Refresh overhead of an embedded DRAM bank, inferred from access rates

**The problem**

A model bank of embedded DRAM has N = 128 rows and a retention time t_ret = 100 µs, defined here as the longest permitted time between the starts of two successive refreshes of the same row. Each refresh command restores one row and blocks the bank for a time t_RFC. Each access blocks it for a time t_A. Both times are constant but unknown. The commands go through the rows in a fixed cyclic order, so N commands cover the bank once.

In a test, the refresh window T_W is varied while a queue of accesses is kept full. The long-run access rate r is recorded. The following values are made for this exercise and rounded as data are:

T_W (µs) | r (accesses per µs)
4 | 197.9
5 | 206.5
8 | 221.0
16 | 232.8
80 | 241.3

The errors of the rates are independent and Gaussian, with zero mean and a standard deviation σ = 0.4 µs⁻¹ that includes rounding. The windows are taken as free of error. Find t_A and t_RFC with their standard errors, then the refresh interval and the refresh overhead for operation at T_W = 99 µs.

**From the schedule to the access rate**

Distributed refresh spaces the due times of the commands evenly. N commands in each window give the spacing

t_REFI = T_W/N.

Let command k be due at k t_REFI, with k = 0, 1, 2, …, and let command 0 start at time zero. An access in progress is not interrupted: a refresh starts at the first instant, at or after its due time, when the bank is free. Otherwise the bank serves accesses without idle time. Assume t_RFC < t_REFI.

Before command k starts, the bank has completed k refreshes and some number n_k of accesses. Accesses are added until the elapsed time reaches the due time, so n_k is the smallest integer for which

k t_RFC + n_k t_A ≥ k t_REFI.

Hence n_k = ⌈k(t_REFI − t_RFC)/t_A⌉. This number does not decrease with k, because t_RFC < t_REFI, so the counts form a possible sequence. The actual start time is k t_REFI + δ_k, with a delay 0 ≤ δ_k < t_A.

The delay stays bounded while k grows. Dividing the blocked time k t_RFC by the elapsed time therefore gives, in the limit of large k, the refresh overhead

φ = t_RFC/t_REFI = N t_RFC/T_W.

The remaining fraction of time serves accesses, so

r = (1 − φ)/t_A.

With the refresh frequency f = 1/t_REFI = N/T_W this is a straight line:

r = a − b f, a = 1/t_A, b = t_RFC/t_A.

The unknowns follow as t_A = 1/a and t_RFC = b/a. A single window gives one equation for two unknowns; two different windows suffice in the absence of error. The row count must be known separately to find t_RFC, because N and t_RFC enter the rate as a product.

**Least-squares solution**

For the n = 5 data points, let f̄ and r̄ be the means of f and r, and let S = Σ(f_i − f̄)². Minimising Σ(r_i − a + b f_i)² with respect to a and b gives

b = −Σ(f_i − f̄) r_i / S, a = r̄ + b f̄.

The data give f̄ = 16.6 µs⁻¹, r̄ = 219.9 µs⁻¹ and S = 617 µs⁻². The line has a = 243.94 µs⁻¹ and b = 1.445. Therefore

t_A = 4.099 ns,
t_RFC = 5.92 ns.

The shortest spacing in the test is 31.25 ns. It exceeds the inferred t_RFC, as the derivation assumed.

The scatter can be compared with the stated σ through

χ² = Σ(r_i − a + b f_i)²/σ² = 3.48.

For the linear model with the stated Gaussian errors, χ² has mean n − 2 = 3 and standard deviation √6. The value found lies within one standard deviation of the mean, so this test gives no reason to reject the line.

The least-squares fit of r = a − b f is plotted with the five measured rates against the refresh frequency f = N/T_W, for N = 128 rows. The points lie close to the falling line, whose value at f = 0 is a = 1/t_A and whose downward slope is b = t_RFC/t_A.

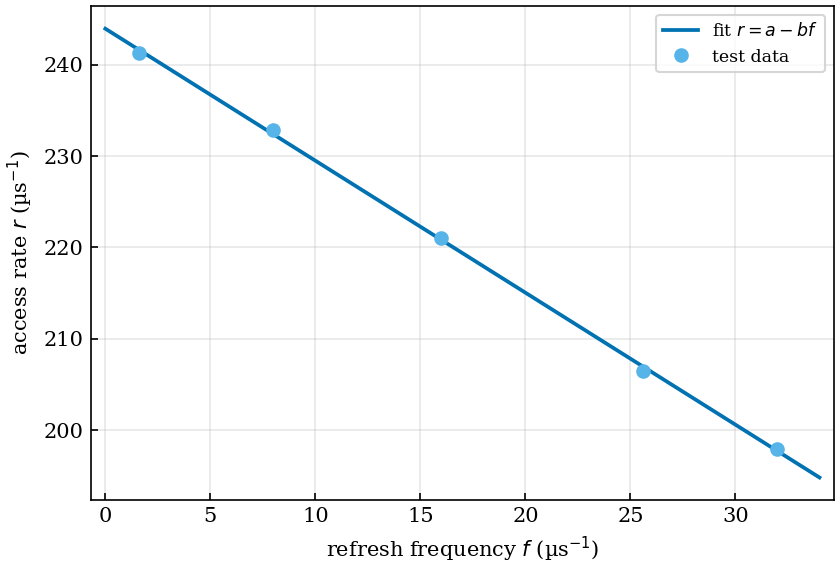

**How the data errors carry through**

Since b is a linear combination of the rates, its variance is

Var(b) = σ² Σ(f_i − f̄)²/S² = σ²/S.

The covariance of r̄ and b is proportional to Σ(f_i − f̄), which is zero. From a = r̄ + b f̄ it follows that

Var(a) = σ²(1/n + f̄²/S), Cov(a, b) = σ² f̄/S.

To first order in the errors, the access time has the standard error

σ(t_A) = √Var(a)/a² = 0.0054 ns.

For the refresh time, differentiation of t_RFC = b/a gives

δt_RFC = (δb − t_RFC δa)/a.

Squaring and averaging gives

Var(t_RFC) = [Var(b) + t_RFC² Var(a) − 2 t_RFC Cov(a, b)]/a².

After insertion of the variances, the terms in 1/S combine into a square:

Var(t_RFC) = (σ²/a²) [t_RFC²/n + (1 − t_RFC f̄)²/S].

The result is σ(t_RFC) = 0.060 ns. Leaving out the covariance would give 0.066 ns. This is larger because a and b have positively correlated errors, which partly cancel in their quotient.

In the square bracket, the ratio of the first term to the second is 0.0053. The error of t_RFC is thus set mainly by S, the spread of the refresh frequencies. Repeating the measurement at one window leaves S = 0 and cannot determine t_RFC.

A calibration error that multiplies every rate by the same factor g acts differently. It multiplies both a and b by g, so t_RFC and φ are unchanged, while the inferred t_A is divided by g.

**Refresh at the operating window**

A row refreshed by command k is next refreshed by command k + N. The time between the two starts is

T_W + δ_(k+N) − δ_k < T_W + t_A.

The condition T_W + t_A ≤ t_ret is therefore sufficient for retention. At T_W = 99 µs the margin t_ret − T_W is 1.0 µs, which is larger than the inferred t_A. The condition is met.

The refresh interval is

t_REFI = T_W/N = 773.4 ns,

and the overhead is

φ = N t_RFC/T_W = 0.766 %.

Because N and T_W are given without error, φ has the same relative error as t_RFC:

σ(φ) = N σ(t_RFC)/T_W = 0.0077 %,

stated in percentage points of bank time.

**Result**

The inferred parameters are t_A = 4.099 ± 0.0054 ns and t_RFC = 5.92 ± 0.060 ns. One row refresh falls due every 773.4 ns, and refresh blocks the bank for (0.766 ± 0.0077) % of the time. The intervals are one standard error, under the stated model of the bank and of the data errors.